# Electrons crossing from an EUV-exposed underlayer into the resist

**Student:** Exposure creates $g$ electrons per volume in the underlayer, isotropically, and they die out along straight paths with length $\Lambda$. The claim is that $g\Lambda/4$ electrons per area cross into the resist. I would have said $g\Lambda/2$: electrons from a depth $\Lambda$ get out, and half of them go up. Where does the other factor of two come from?

**Lecturer:** From the slanted paths. Let us fix the premises first, because the factor depends on them.

1. The underlayer fills $0<z<d$. The depth $z$ is measured downwards from its interface with the resist, which is the plane $z=0$. The layer and its exposure are uniform sideways and unbounded in those directions.
2. The exposure creates $g(z)$ electrons per volume, summed over the whole exposure. Every electron that we intend to count is included in $g$, at the point where it starts.
3. The starting directions are isotropic: each direction has the same probability per solid angle.
4. An electron moves in a straight line and is still counted after a path $s$ with probability $e^{-s/\Lambda}$. The same $\Lambda$ holds for all electrons and all depths. A collision that ends the count ends it for good.
5. Every electron that reaches $z=0$ passes into the resist. Nothing is reflected there, and electrons starting in the resist are not part of the count.
6. The light travels along the inward normal, is not reflected at the lower face and decays with the absorption length $L_a$. The number of electrons per absorbed photon is the same at every depth, so
$$g(z)=g_0\,e^{-z/L_a}.$$

We seek $N$, the mean number of electrons per area that cross $z=0$ upwards during the exposure.

**Student:** The topic is called an electron flux, and you define a number per area. Which one is it?

**Lecturer:** With premise 2, $N$ is a number per area, a flux integrated over time. If you read $g$ as a creation rate per volume in a steady state, the same algebra gives a number per area and time. The factor between $g\Lambda$ and the answer is the same in both readings.

## One depth, one direction

**Student:** Then take one electron at depth $z$.

**Lecturer:** Let $\theta$ be the angle between its direction and the upward normal, and let $\mu=\cos\theta$. If $\mu\le 0$, it never reaches the interface, since its path is straight. If $\mu>0$, it has to climb a height $z$ along a slanted line, so its path is
$$s=\frac{z}{\mu}.$$
By premise 4 it arrives with probability $e^{-z/(\Lambda\mu)}$.

**Student:** And then I average over the angle. The angle runs from $0$ to $\pi$, so I use the density $1/\pi$ in $\theta$.

**Lecturer:** That density contradicts premise 3. Isotropy means equal probability per solid angle, and the directions between $\theta$ and $\theta+d\theta$ form a ring on the unit sphere with solid angle $2\pi\sin\theta\,d\theta$. Divide by the full solid angle $4\pi$:
$$\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac{\sin\theta\,d\theta}{2}.$$
Since $d\mu=-\sin\theta\,d\theta$, the probability of a cosine in an interval of width $d\mu$ is $d\mu/2$, for $-1<\mu<1$. The cosine is uniformly distributed, and the angle is not.

**Student:** Would my density have changed the result?

**Lecturer:** Yes. For a constant $g$ and a very deep layer, the depth integral at fixed direction is
$$\int_0^\infty e^{-z/(\Lambda\mu)}\,dz=\Lambda\mu .$$
Your density would then give
$$\frac{g}{\pi}\int_0^{\pi/2}\Lambda\cos\theta\,d\theta=\frac{g\Lambda}{\pi}.$$
That is the answer for a source that favours directions near the normal, because it gives the small rings around the poles as much weight as the large rings near the equator.

## Adding up the layer

**Student:** Now with the right density, and with the finite layer.

**Lecturer:** A slice of thickness $dz$ contains $g(z)\,dz$ starting electrons per area. A fraction $d\mu/2$ of them starts with a cosine in $d\mu$, and of those a fraction $e^{-z/(\Lambda\mu)}$ arrives. Summing over slices and upward directions,
$$N=\frac{g_0}{2}\int_0^1 d\mu\int_0^d e^{-z/L_a}\,e^{-z/(\Lambda\mu)}\,dz. \tag{1}$$

**Student:** An electron that starts below my square of resist may come out under the neighbouring square. Doesn't that spoil the count per area?

**Lecturer:** Premise 1 takes care of it. The electrons leaving sideways from the column under your square are replaced, on average, by the same number entering from its surroundings, since a sideways shift of the whole picture changes nothing. So crossings per area of interface equal crossings per area of source column.

**Student:** Then do the depth integral.

**Lecturer:** The two exponents add. With $\beta=\Lambda/L_a$,
$$\frac{1}{\Lambda\mu}+\frac{1}{L_a}=\frac{1+\beta\mu}{\Lambda\mu},$$
and the integral of an exponential from $0$ to $d$ gives
$$N=\frac{g_0\Lambda}{2}\int_0^1\frac{\mu}{1+\beta\mu}\left[1-e^{-\frac{d}{\Lambda}\left(\frac1\mu+\beta\right)}\right]d\mu. \tag{2}$$
This follows from the six premises without any assumption about the ratios of the lengths.

Now let $\Lambda/d\to0$ and $\Lambda/L_a\to0$. For each $\mu$ between 0 and 1 the bracket tends to 1 and the denominator tends to 1. The integrand stays between $0$ and $\mu$, so the limit may be taken inside the integral by dominated convergence:
$$\frac{N}{g_0\Lambda}\to\frac12\int_0^1\mu\,d\mu=\frac14 .$$
Hence, to leading order,
$$\boxed{N\simeq\frac{g_0\Lambda}{4}} \tag{3}$$
where $g_0$ is the number created per volume at the interface.

**Student:** So my missing factor is the integral over $\mu$.

**Lecturer:** Yes. One factor $\tfrac12$ says that half the electrons start upwards. The other is the mean of $\mu$ over the upward hemisphere, $\int_0^1\mu\,d\mu=\tfrac12$. An electron with cosine $\mu$ draws on an effective depth $\Lambda\mu$ rather than $\Lambda$. Your $g\Lambda/2$ would be right if every upward electron moved along the normal.

## How short is short?

**Student:** "Much shorter" is too vague for me. If $\Lambda$ is a fifth of the thickness, is that enough?

**Lecturer:** We can bound the error. First, both $e^{-z/L_a}\le1$ and the finite depth reduce the integral in (1), so
$$N\le\frac{g_0}{2}\int_0^1\Lambda\mu\,d\mu=\frac{g_0\Lambda}{4}.$$
Equation (3) therefore never underestimates $N$ under these premises.

For the other side, use $e^{-x}\ge1-x$, which holds for all real $x$ because the exponential lies above its tangent at zero. With $x=z/L_a$, the inner integral of (1) is at least
$$\int_0^d e^{-z/(\Lambda\mu)}\,dz-\frac1{L_a}\int_0^d z\,e^{-z/(\Lambda\mu)}\,dz .$$
The first term is $\Lambda\mu\,(1-e^{-d/(\Lambda\mu)})$. Since $\mu\le1$, it is at least $\Lambda\mu\,(1-e^{-d/\Lambda})$. In the second term the integrand is not negative, so extending the range to infinity makes the subtracted integral larger or leaves it equal:
$$\int_0^d z\,e^{-z/(\Lambda\mu)}\,dz\le\int_0^\infty z\,e^{-z/(\Lambda\mu)}\,dz=\Lambda^2\mu^2 .$$
Insert both estimates and integrate over $\mu$:
$$N\ge\frac{g_0}{2}\left[\frac{\Lambda}{2}\left(1-e^{-d/\Lambda}\right)-\frac{\Lambda^2}{3L_a}\right].$$
Taking out $g_0\Lambda/4$ gives
$$0\le1-\frac{N}{g_0\Lambda/4}\le e^{-d/\Lambda}+\frac{2\Lambda}{3L_a}. \tag{4}$$

**Student:** Then for a thickness of five times $\Lambda$, the first term is $e^{-5}$?

**Lecturer:** Yes, which is 0.67 %. The two conditions enter differently: the thickness through an exponential, the absorption length through a ratio.

**Student:** Must the layer also be thin compared with the absorption length, so that $g$ is nearly constant throughout it?

**Lecturer:** No. The bound (4) contains no ratio $d/L_a$. What counts is that $g$ changes little over the depth from which electrons escape, and that depth is set by $\Lambda$. In a layer much thicker than $L_a$, the value of $g$ near the bottom is far below $g_0$, but (4) still holds. This is why $g$ in the result has to be the value at the interface and not the average over the layer.

## A second route

**Student:** I'd like a check that doesn't start from slices. You might have made the same mistake twice in the same integral.

**Lecturer:** Then sit on the interface and look down. Take a small patch of area $dA$ at $z=0$, a constant $g$ and a layer filling the half-space below. Describe a source point by its distance $r$ from the patch and by the angle $\theta$ between the line joining them and the normal.

Seen from that point, the patch covers a solid angle $dA\cos\theta/r^2$. By isotropy, the probability of starting towards it is
$$\frac{dA\cos\theta}{4\pi r^2}.$$
The electron survives the distance with probability $e^{-r/\Lambda}$. The volume element is $r^2\sin\theta\,dr\,d\theta\,d\varphi$, so the number of crossings through the patch is
$$N\,dA=g\,dA\int_0^{2\pi}d\varphi\int_0^{\pi/2}d\theta\int_0^\infty dr\;r^2\sin\theta\;\frac{\cos\theta}{4\pi r^2}\,e^{-r/\Lambda}.$$
The factors $r^2$ cancel. The three integrals separate into
$$N=\frac{g}{4\pi}\cdot2\pi\cdot\frac12\cdot\Lambda=\frac{g\Lambda}{4}.$$

**Student:** Here the second factor of two comes from the tilt of the patch.

**Lecturer:** It does. A patch seen at a slant offers a smaller target, and this is the same cosine that shortened the effective depth before. The neighbours' electrons are included explicitly here, so this also confirms the argument about sideways exchange.

## Where the electrons come from

**Student:** I still picture a slab of thickness $\Lambda$ that feeds the resist, with nothing arriving from below it.

**Lecturer:** Test the picture. Keep $g$ constant and the layer deep. Electrons that start in the top slab of thickness $\Lambda$ are counted by (2) with $d=\Lambda$ and $\beta=0$. Divided by $g\Lambda/4$, their share is
$$2\int_0^1\mu\left(1-e^{-1/\mu}\right)d\mu .$$
This is 78.1 %. The remaining 21.9 % start deeper than $\Lambda$.

**Student:** Then what is the typical depth of origin?

**Lecturer:** We get the mean from the joint distribution of path and direction. At fixed $\mu$, put $z=r\mu$, so that $dz=\mu\,dr$. The crossings with path in $dr$ and cosine in $d\mu$ number
$$\frac g2\,\mu\,e^{-r/\Lambda}\,dr\,d\mu=\frac{g\Lambda}{4}\;\left(\frac{e^{-r/\Lambda}}{\Lambda}\,dr\right)\left(2\mu\,d\mu\right).$$
Both brackets are normalised probability distributions, and they are independent. The mean path of a crossing electron is $\Lambda$. Its mean cosine is $\int_0^1 2\mu^2\,d\mu=\tfrac23$. Because of the independence, the mean depth of origin is
$$\langle z\rangle=\langle r\rangle\langle\mu\rangle=\frac{2\Lambda}{3}.$$

**Student:** That is the $\tfrac23$ in your error bound.

**Lecturer:** It is. To first order in $1/L_a$, absorption multiplies the contribution from depth $z$ by $1-z/L_a$. Averaged over the crossing electrons, this gives $1-2\Lambda/(3L_a)$, in agreement with the second term of (4).

**Student:** Are the electrons still isotropic over the upward hemisphere when they enter the resist?

**Lecturer:** No. For isotropic starts in the upward hemisphere, $\mu$ has the density 1. For the crossings through the interface it has the density $2\mu$. Steep directions are favoured in the count because they draw on a greater depth.

## Two objections to the premises

**Student:** What if the underlayer is thin? Your formula would then promise electrons from material that isn't there.

**Lecturer:** Then (3) does not apply, and we go back to (2). Take $\beta=0$ and let $d/\Lambda\to0$. With $x=d/(\Lambda\mu)$,
$$\frac{N}{gd}=\frac12\int_0^1\frac{1-e^{-x}}{x}\,d\mu .$$
The integrand lies between 0 and 1 and tends to 1 for each $\mu>0$, so
$$N\to\frac{gd}{2}.$$
Every upward electron escapes, whatever its slant, and half of them go up. The mean cosine drops out because the layer's thickness now limits the supply, and the path length does not.

$N/(g\Lambda)$ is plotted against $d/\Lambda$ for constant $g$, that is, $\beta=0$, together with its thin-layer and thick-layer limits. The full result follows $gd/2$ for thin layers and levels off at $g\Lambda/4$ for thick ones. The two limits meet at $d=\Lambda/2$, where the full result is only 56 % of their common value.

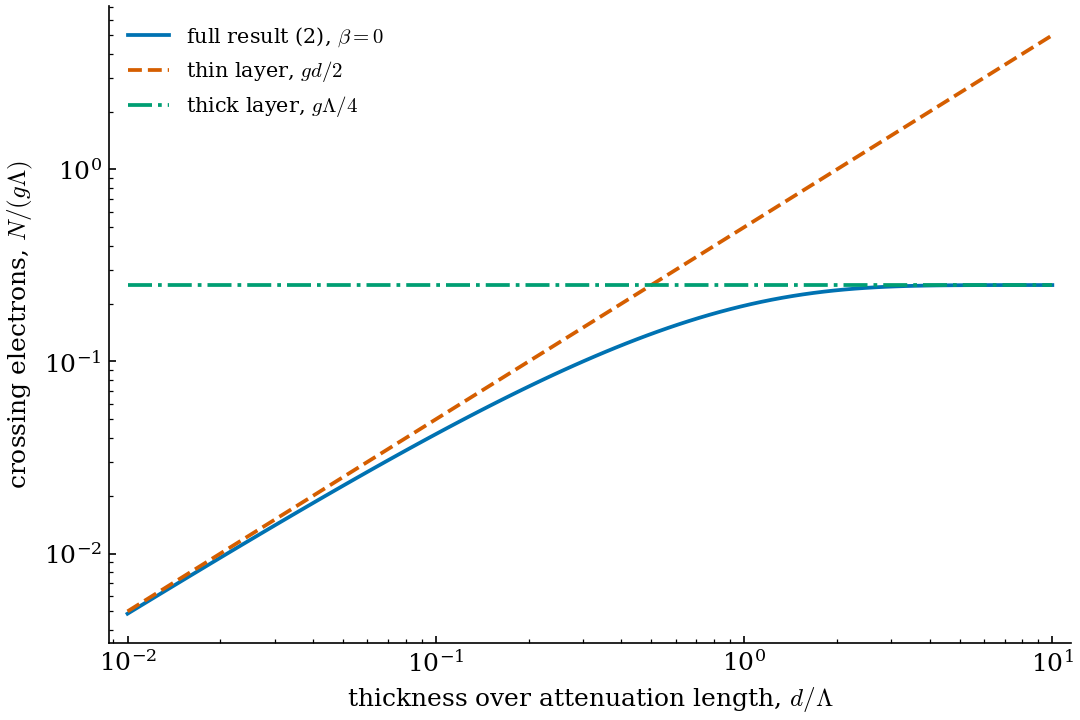

**Student:** And if electrons have different energies, with different attenuation lengths? Or if the interface reflects some of them?

**Lecturer:** Both changes follow from linearity. Divide the electrons into groups with creation densities $g_i$ at the interface and lengths $\Lambda_i$. If each group obeys the premises and each $\Lambda_i$ is short compared with $d$ and $L_a$, the contributions add:
$$N\simeq\frac14\sum_i g_i\Lambda_i .$$
If each arriving electron passes with the same probability $T$, independent of direction, and a reflected one is lost to the count, then the integrand of (1) acquires a constant factor and $N\simeq Tg_0\Lambda/4$. If $T$ depends on $\mu$, it stays inside the integral, and its average has to be taken with the weight $2\mu$:
$$N\simeq\frac{g_0\Lambda}{4}\int_0^1 T(\mu)\,2\mu\,d\mu .$$

## From the dose to the creation density

**Student:** A dose is given as energy per area. How do I turn it into $g_0$?

**Lecturer:** Let $D$ be the radiant energy per area that enters the underlayer, after the losses in the resist. For the wavelength $\lambda$ a photon carries $hc/\lambda$, so the number of photons per area entering is
$$\Phi_0=\frac{D\lambda}{hc}.$$
At depth $z$ the number left is $\Phi(z)=\Phi_0e^{-z/L_a}$. The number absorbed per volume is the loss per depth,
$$-\frac{d\Phi}{dz}=\frac{\Phi_0}{L_a}\,e^{-z/L_a}.$$
If each absorbed photon yields $Y$ counted electrons, all starting where it was absorbed, then
$$g_0=\frac{Y\Phi_0}{L_a},\qquad N\simeq\frac{Y\Phi_0}{4}\,\frac{\Lambda}{L_a}. \tag{5}$$

**Student:** So stronger absorption gives more electrons in the resist, even if the layer already absorbs nearly all the light?

**Lecturer:** Within the range of (5), yes, at fixed $Y$, $\Lambda$ and $\Phi_0$. A shorter $L_a$ moves the absorption towards the interface, into the depth from which electrons escape.

## Numbers for a sputtered tin oxide underlayer

**Student:** Let me try it on a tin oxide film.

**Lecturer:** We treat the sputtered film as a model layer. Its thickness is 10 nm, the wavelength is 13.5 nm, and the dose entering it is 30 mJ/cm². The three parameters of the model are assumed: an attenuation length $\Lambda$ of 2 nm, an absorption length $L_a$ of 60 nm, and a yield $Y$ of 3 electrons per absorbed photon.

**Student:** The photon energy is 91.8 eV, so 20.4 photons per nm² enter the layer. Equation (5) gives $g_0$ as 1.02 electrons per nm³. A quarter of $g_0\Lambda$ is then 0.510 electrons per nm².

**Lecturer:** Now check the conditions. The bound (4) allows a shortfall of at most 2.9 %. Integrating (2) numerically gives 0.498 electrons per nm², a shortfall of 2.3 %, which respects the bound.

**Student:** How does that compare with all the electrons created in the film?

**Lecturer:** Integrating $g(z)$ over the thickness gives
$$\int_0^d g_0e^{-z/L_a}\,dz=Y\Phi_0\left(1-e^{-d/L_a}\right),$$
which is 9.39 electrons per nm². The fraction that crosses into the resist is 5.3 %. These values belong to the model with its assumed parameters; for this layer, the leading result is $N\simeq g_0\Lambda/4=$ 0.510 electrons per nm².